## Appendix: Zero-point expansion and isotope dependence of the lattice constant

### Definitions and result

Consider a cubic crystal of volume $V$ at zero pressure, with every atom on a site fixed by symmetry. Each sublattice $\kappa$ is isotopically pure, with atomic mass $M_\kappa$. For small displacements $u$ from the sites belonging to volume $V$,

$$H=\tfrac12\,p^{T}M^{-1}p+U_0(V)+\tfrac12\,u^{T}\Phi(V)\,u .$$

Here $M$ is the diagonal mass matrix. In the Born–Oppenheimer approximation $U_0$ and $\Phi$ do not depend on the masses. The static energy $U_0$ has its minimum at $V_0$, with bulk modulus $B$, and $\delta=(V-V_0)/V_0$. A prime denotes $\partial/\partial\ln V$. All results are of first order in the vibrational energy, so $V$ in a prefactor means $V_0$, where $\Phi$, $\Phi'$ and the mode quantities are also taken.

The modes follow from

$$D=M^{-1/2}\Phi M^{-1/2},\qquad De_i=\omega_i^2e_i,\qquad e_i^{T}e_j=\delta_{ij}.$$

Let $P_\kappa$ project on sublattice $\kappa$. The needed mode quantities are

$$\gamma_i=-\frac{\partial\ln\omega_i}{\partial\ln V},\qquad w_{i\kappa}=e_i^{T}P_\kappa e_i,\qquad E_i=\frac{\hbar\omega_i}{2}\coth\frac{\hbar\omega_i}{2k_BT},\qquad c_i=\frac{\partial E_i}{\partial T}.$$

Uniform translations are held by a pinning term $\varepsilon\,\mathbb 1$ in $\Phi$, independent of mass and volume, with $\varepsilon\to0$ at the end. The result to be derived is

$$\boxed{\;\delta=\frac{1}{BV}\sum_i\gamma_iE_i\;}\tag{1}$$

$$\boxed{\;\frac{\partial\ln V}{\partial\ln M_\kappa}=-\frac{1}{2BV}\sum_i\left[w_{i\kappa}\gamma_i\,(E_i-Tc_i)-E_i\,w_{i\kappa}'\right]\;}\tag{2}$$

For a cubic crystal the lattice constant $a$ obeys $d\ln a=\tfrac13\,d\ln V$.

### First derivation: free energy of the normal modes

The Helmholtz free energy is $F=U_0+F_{\rm vib}$, with

$$F_{\rm vib}=\sum_i\left[\frac{\hbar\omega_i}{2}+k_BT\ln\left(1-e^{-\hbar\omega_i/k_BT}\right)\right],\qquad \omega_i\frac{\partial F_{\rm vib}}{\partial\omega_i}=E_i .$$

**Expansion.** Near $V_0$, $\partial U_0/\partial\ln V=BV\delta$ to first order. The chain rule gives $\partial F_{\rm vib}/\partial\ln V=-\sum_i\gamma_iE_i$. Zero pressure requires these two terms to sum to zero, which is (1).

**Mass derivative of a frequency.** From the definition of $D$,

$$\frac{\partial D}{\partial\ln M_\kappa}=-\tfrac12\,(P_\kappa D+DP_\kappa).$$

Its expectation value in $e_i$ is $\partial\omega_i^2/\partial\ln M_\kappa=-w_{i\kappa}\omega_i^2$, so that

$$\frac{\partial\ln\omega_i}{\partial\ln M_\kappa}=-\tfrac12w_{i\kappa},\qquad \frac{\partial F_{\rm vib}}{\partial\ln M_\kappa}=-\tfrac12\sum_iw_{i\kappa}E_i .$$

**Isotope shift.** Since $\delta=-(BV)^{-1}\,\partial F_{\rm vib}/\partial\ln V$, exchanging the order of the derivatives gives

$$\frac{\partial\ln V}{\partial\ln M_\kappa}=\frac{1}{2BV}\,\frac{\partial}{\partial\ln V}\sum_iw_{i\kappa}E_i .$$

$E_i$ equals $\omega_i$ times a function of $\omega_i/T$. Therefore $\omega_i\,\partial E_i/\partial\omega_i=E_i-Tc_i$, and $E_i'=-\gamma_i(E_i-Tc_i)$. The product rule then yields (2).

**Special cases.** In a monatomic crystal all masses change together, so $w_i=1$ and $w_i'=0$:

$$\frac{d\ln V}{d\ln M}=-\frac{1}{2BV}\sum_i\gamma_i(E_i-Tc_i).\tag{3}$$

At $T=0$, $E_i=\hbar\omega_i/2$ and $Tc_i=0$, so (3) equals $-\delta/2$. For a Debye spectrum of $N$ atoms with $3N$ modes, a common $\gamma$ and cutoff $\omega_D=k_B\Theta/\hbar$,

$$\delta(0)=\frac{\gamma}{BV}\int_0^{\omega_D}\frac{9N\omega^2}{\omega_D^3}\,\frac{\hbar\omega}{2}\,d\omega=\frac{9N\gamma k_B\Theta}{8BV}.$$

For $k_BT\gg\hbar\omega_i$, the expansions $E_i\simeq k_BT+(\hbar\omega_i)^2/12k_BT$ and $Tc_i\simeq k_BT-(\hbar\omega_i)^2/12k_BT$ turn (3) into

$$\frac{d\ln V}{d\ln M}\simeq-\frac{1}{2BV}\sum_i\gamma_i\frac{(\hbar\omega_i)^2}{6k_BT}.$$

In a compound, the share $w_{i\kappa}$ weights each mode, and the term with $w_{i\kappa}'$ accounts for the change of the eigenvectors with volume. This term vanishes if all force constants scale by one common function of volume, because the eigenvectors then stay fixed.

### Second derivation: force balance and imaginary-time fluctuations

This route starts from the mean force on the volume and evaluates it with displacement correlations.

**Force balance.** At zero pressure $\langle\partial H/\partial\ln V\rangle=0$ at fixed $u$ and $p$. Hence

$$BV\delta=-\tfrac12\,\mathrm{Tr}\left[\Phi'\langle uu^{T}\rangle\right].$$

**Correlations.** In the path-integral representation, the thermal weight of a path $u(\tau)$ with period $\hbar/k_BT$ is $e^{-S/\hbar}$, where

$$S=\int_0^{\hbar/k_BT}\left[\tfrac12\dot u^{T}M\dot u+\tfrac12u^{T}\Phi u\right]d\tau .$$

Insert $u(\tau)=\sum_nu_ne^{i\nu_n\tau}$ with $\nu_n=2\pi nk_BT/\hbar$ and $n$ running over all integers. Then

$$\frac{S}{\hbar}=\frac{1}{2k_BT}\sum_nu_n^\dagger(\Phi+M\nu_n^2)u_n .$$

The weight is Gaussian, so $\langle u_nu_n^\dagger\rangle=k_BT\,G_n$ with $G_n=(\Phi+M\nu_n^2)^{-1}$, and different frequencies give

$$\langle uu^{T}\rangle=k_BT\sum_nG_n,\qquad \delta=-\frac{k_BT}{2BV}\sum_n\mathrm{Tr}[\Phi'G_n].\tag{4}$$

**Mass derivative.** The mass enters (4) through $M\nu_n^2$ alone, and $\partial G_n/\partial\ln M_\kappa=-\nu_n^2M_\kappa G_nP_\kappa G_n$. Therefore

$$\frac{\partial\ln V}{\partial\ln M_\kappa}=\frac{k_BT}{2BV}\sum_n\nu_n^2M_\kappa\,\mathrm{Tr}[\Phi'G_nP_\kappa G_n].\tag{5}$$

The term $n=0$, which is the classical one, drops out. For $k_BT\gg\hbar\omega_i$ the other terms have $G_n\simeq M^{-1}\nu_n^{-2}$. With $\sum_{n\ge1}n^{-2}=\pi^2/6$ this gives

$$\frac{\partial\ln V}{\partial\ln M_\kappa}\simeq\frac{\hbar^2\,\mathrm{Tr}[P_\kappa\Phi']}{24\,k_BT\,BV\,M_\kappa}.\tag{6}$$

**Conversion to modes.** The diagonal elements of $D'$ are $e_i^{T}D'e_i=-2\gamma_i\omega_i^2$, so $\mathrm{Tr}[\Phi'G_n]=-\sum_i2\gamma_i\omega_i^2/(\omega_i^2+\nu_n^2)$. The partial-fraction series of the hyperbolic cotangent reads

$$k_BT\sum_n\frac{\omega^2}{\omega^2+\nu_n^2}=\frac{\hbar\omega}{2}\coth\frac{\hbar\omega}{2k_BT}=E(\omega),\tag{7}$$

and (4) becomes (1). For the isotope shift, use $G_n'=-G_n\Phi'G_n$ and $M_\kappa\mathrm{Tr}[P_\kappa G_n]=\sum_iw_{i\kappa}/(\omega_i^2+\nu_n^2)$. Equation (5) is then

$$\frac{\partial\ln V}{\partial\ln M_\kappa}=-\frac{k_BT}{2BV}\sum_n\sum_i\left[\frac{2w_{i\kappa}\gamma_i\omega_i^2\nu_n^2}{(\omega_i^2+\nu_n^2)^2}+\frac{w_{i\kappa}'\,\nu_n^2}{\omega_i^2+\nu_n^2}\right].$$

Applying $\omega\,\partial/\partial\omega$ to (7) shows that the first term sums to $w_{i\kappa}\gamma_i(E_i-Tc_i)$. In the second, write $\nu_n^2/(\omega_i^2+\nu_n^2)=1-\omega_i^2/(\omega_i^2+\nu_n^2)$. Completeness fixes $\sum_iw_{i\kappa}$ at the number of coordinates of the sublattice, so $\sum_iw_{i\kappa}'=0$ and the 1 cancels for each $n$. The remainder sums to $-E_iw_{i\kappa}'$, which completes (2).

### Application: a model carbide semiconductor

Take a zinc-blende model crystal with silicon of mass 28 amu and carbon of mass 12 amu, replaced by carbon of mass 13 amu. The cells are assumed to vibrate independently, with the same matrix for each Cartesian direction:

$$\Phi=\begin{pmatrix}K&-J\\-J&K\end{pmatrix},\qquad K\propto V^{-p},\quad J\propto V^{-q}.$$

The assumed parameters are $K$ = 300 N/m, $J$ = 150 N/m, $p$ = 2, $q$ = 3, $B$ = 200 GPa and a cell volume of 20 Å$^3$. Diagonalising $D$ with the lighter carbon gives two modes, each threefold degenerate:

| Mode | $\hbar\omega$ (meV) | $\gamma$ | carbon share $w$ |
|---|---|---|---|
| upper | 86.6 | 1.11 | 0.829 |
| lower | 42.7 | 0.559 | 0.171 |

Equation (1) gives a zero-point expansion $\delta$ = 0.00719. For the carbon mass at $T=0$, the share-weighted term of (2) is −0.00251 and the eigenvector term is 2.46 × 10⁻⁴. They have opposite signs and add to $\partial\ln V/\partial\ln M_{\rm C}$ = −0.00226. At 300 K the derivative is −0.00185, smaller in magnitude than at $T=0$.

Temperature $T$ is varied in the plot of $-\partial\ln V/\partial\ln M_{\rm C}$, with the carbon mass held at 12 amu and the other model parameters at the values above. The full result (2) levels off at its zero-point value on the cold side and approaches the $1/T$ law (6) on the hot side. The two limits cross near 330 K, where the full result lies below both.

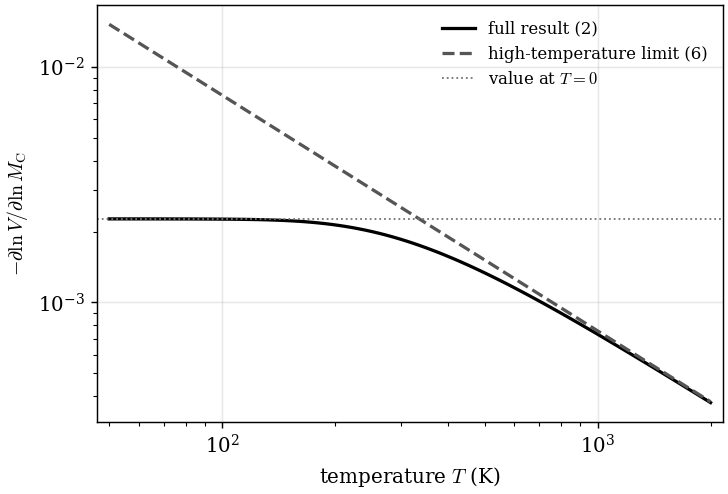

Evaluating (1) at $T=0$ for both carbon masses gives a change of the lattice constant, relative to its static value, of −5.91 × 10⁻⁵. The model crystal with the heavier carbon is the smaller one.

### What each route assumes

Both routes assume mass-independent $U_0$ and $\Phi$, displacements that are harmonic at each volume, sites fixed by cubic symmetry, isotopically pure sublattices, zero pressure, and first order in the vibrational energy.

The first route further assumes thermal equilibrium of independent quantised oscillators, and mode branches whose frequencies and shares are differentiable in volume and mass. It uses the free energy and the equality of its mixed derivatives.

The second route assumes that the volume responds to the mean force, that the atoms are localised and distinguishable, so that paths close without exchange, and that $\Phi$ is positive definite once pinned, so that the Gaussian averages exist. Equations (4) to (6) need neither a free energy nor normal modes; differentiable branches enter with the conversion to (2).